ULTIMATE DISTRIBUTION OF ZONE REFINING: SOLUTION KEY (20 marks)

QUESTION

A silicon rod of constant cross-section and length S contains phosphorus at a uniform concentration C₀ = 10¹⁶ cm⁻³. A molten zone of length L = 2 cm passes along it again and again from x = 0 to x = S, and S = 10L. The segregation coefficient (solid over liquid concentration at the freezing front) has the assumed value k = 0.35. The melt is fully mixed, phosphorus does not diffuse in the solid and does not evaporate, and solid and melt have equal density.

With end-zone corrections neglected, the general statement for unlimited passes is

C(x) = A exp(Bx), k = BL/[exp(BL) − 1], A = C₀BS/[exp(BS) − 1].

Cell model: divide the rod into N equal cells of length a = L/2, so that the zone holds two cells. In each step the rear cell freezes with mean concentration κ times the melt concentration at the start of the step, where 0 < κ < 1. Then the next cell melts. When no cell is left to melt, the last cell takes all the phosphorus that remains.

(a) Solve the smallest rod in which the zone moves, N = 3, for any number of passes. (8)
(b) Find the ultimate distribution for any N ≥ 3. (4)
(c) Derive the general statement, and find the κ for which the cell model reproduces it. (5)
(d) Give the numbers for the ten-zone rod. (3)

SOLUTION

(a) Three cells

Let q = κ/2 and p = 1 − q. Phosphorus amounts are counted in units of concentration times one cell volume. A melt of two cells with content m has concentration m/2, so the rear cell freezes with κm/2 = qm, and pm stays in the melt.

First step: m = c₁ + c₂. Second step: m′ = p(c₁ + c₂) + c₃. One pass therefore gives

c₁′ = q(c₁ + c₂)
c₂′ = q[p(c₁ + c₂) + c₃]
c₃′ = p[p(c₁ + c₂) + c₃]     [2 marks]

The sum c₁ + c₂ + c₃ is conserved because p + q = 1. The matrix of this map has the characteristic polynomial

λ(λ − 1)(λ − pq).

Its eigenvectors are

λ = 1: (q², pq, p²)
λ = pq: (1, −q, −p)
λ = 0: (1, −1, 0)     [3 marks]

The three eigenvalues differ, since 0 < pq < 1, so every initial distribution is a sum of these vectors. The part with λ = 0 vanishes in the first pass, the part with λ = pq shrinks by the factor pq in each pass, and the part with λ = 1 stays.

For the uniform start the conserved total is 3C₀. Since q² + pq + p² = 1 − pq, the ultimate distribution is

c* = [3C₀/(1 − pq)] (q², pq, p²).

The first pass gives c₁ = 2qC₀ = κC₀, which fixes the remaining coefficient. For n ≥ 1 passes

c(n) = c* + D (pq)ⁿ⁻¹ (1, −q, −p), D = κC₀ − 3C₀q²/(1 − pq).     [2 marks]

The ultimate concentrations form a geometric sequence with ratio

r = p/q = (2 − κ)/κ.

With κ = 0.5723, the value obtained in part (c), r = 2.495 and pq = 0.2043. The concentrations are:

passes n | c₁/C₀ | c₂/C₀ | c₃/C₀
0 | 1 | 1 | 1
1 | 0.5723 | 0.6947 | 1.733
2 | 0.3625 | 0.7547 | 1.883
3 | 0.3197 | 0.7669 | 1.913
unlimited | 0.3087 | 0.7701 | 1.921     [1 mark]

(b) Any number of cells

Try cⱼ = c₁rʲ⁻¹ with r = p/q. Then q(1 + r) = 1 and p(1 + r) = r.

When the zone holds cells j and j + 1, let its content be c₁rʲ⁻¹(1 + r). The rear cell freezes with q times this content, which is c₁rʲ⁻¹, its old value. The amount left in the melt is c₁rʲ. Melting cell j + 2 adds c₁rʲ⁺¹, so the new content is c₁rʲ(1 + r), and the argument repeats. At the end c₁rᴺ⁻¹ is left, which is the old value of cell N. The geometric profile is thus unchanged by a pass, last cell included.     [2 marks]

It is also the limit of unlimited passes. In one pass, positive shares of the phosphorus of any cell freeze in that cell, in the cell before it (if there is one) and in every later cell. Some power of the pass matrix therefore has positive entries throughout, and each column of the matrix sums to 1. By the Perron–Frobenius theorem, repeated passes lead from any start to the one stationary profile with the same total.     [1 mark]

The total NC₀ = c₁(rᴺ − 1)/(r − 1) gives

cⱼ = C₀N(r − 1)rʲ⁻¹/(rᴺ − 1).     [1 mark]

(c) The general statement

Suppose that a pass leaves C(x) unchanged. When the freezing front is at x, the zone has taken in all phosphorus that lay between 0 and x + L, and has left behind what now lies between 0 and x. Its content per unit area is the integral of C from x to x + L. Hence

C(x) = (k/L) ∫ C(x′) dx′, from x to x + L.

Inserting A exp(Bx) gives 1 = k[exp(BL) − 1]/(BL), the stated relation for k. Neglecting end-zone corrections means that this balance is used up to x = S. Conservation requires A[exp(BS) − 1]/B = C₀S, which is the stated A.     [2 marks]

The relation can be written 1/k = ∫ exp(BLt) dt, from t = 0 to 1. For BL > 0 the right side grows steadily from 1 without bound, so each k between 0 and 1 has one positive B.

Now read κ from this profile. While one half-zone freezes, starting at x, the mean concentration of the new solid is C(x)[exp(Ba) − 1]/(Ba), and the melt starts at C(x)/k. With L = 2a,

κ = k[exp(Ba) − 1]/(Ba) = 2/[1 + exp(BL/2)].     [2 marks]

This is the same at every x. Put into part (b), it gives r = (2 − κ)/κ = exp(BL/2). The mean of A exp(Bx) over cell j is

A(r − 1)rʲ⁻¹/(Ba) = C₀N(r − 1)rʲ⁻¹/(rᴺ − 1),

because S = Na. This is the cⱼ of part (b). The cell model and the general statement agree in every cell mean, for N = 3 as for longer rods. The premise that replaces the neglect of end-zone corrections is that κ keeps its value up to the last step.     [1 mark]

(d) The ten-zone rod, N = 20

Solving k = BL/[exp(BL) − 1] for k = 0.35 gives BL = 1.828. Then:

B = 0.9142 cm⁻¹
A = 2.10 × 10⁹ cm⁻³
mean of the first cell, c₁ = 3.43 × 10⁹ cm⁻³
mean of the last cell, c₂₀ = 1.20 × 10¹⁷ cm⁻³     [2 marks]

The profile crosses C₀ at x₀ = (1/B) ln(C₀/A) = 16.8 cm. The rod is purer than at the start over the fraction x₀/S = 0.841 of its length, and the phosphorus removed from there lies in the remainder. These numbers belong to the model with the assumed k.     [1 mark]

The phosphorus concentration after unlimited passes is plotted on a logarithmic scale against the position in the ten-zone rod, for k = 0.35, L = 2 cm and C₀ = 10¹⁶ cm⁻³. The means of the 20 cells, drawn at the cell centres, follow the straight line of the general statement up to the last cell. The line rises through C₀ at x₀, close to the end of the rod.

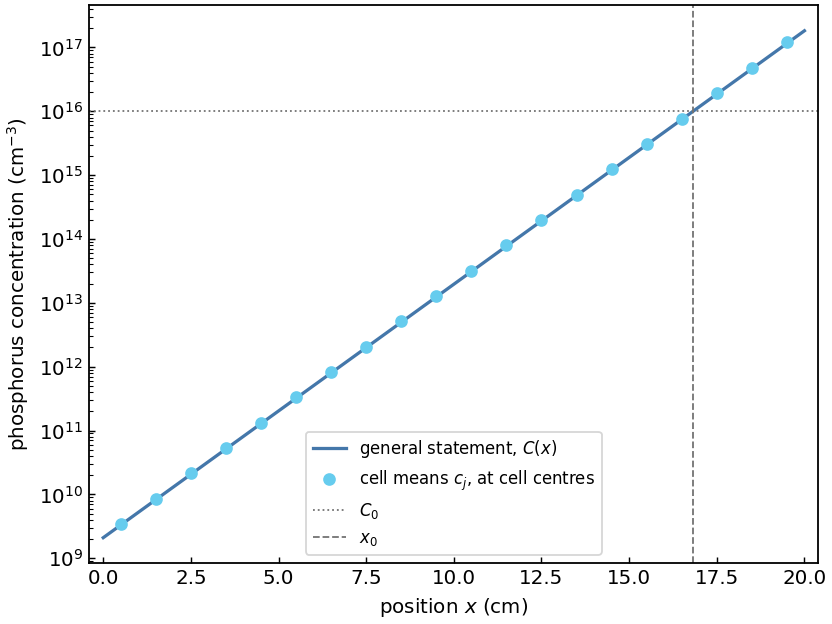

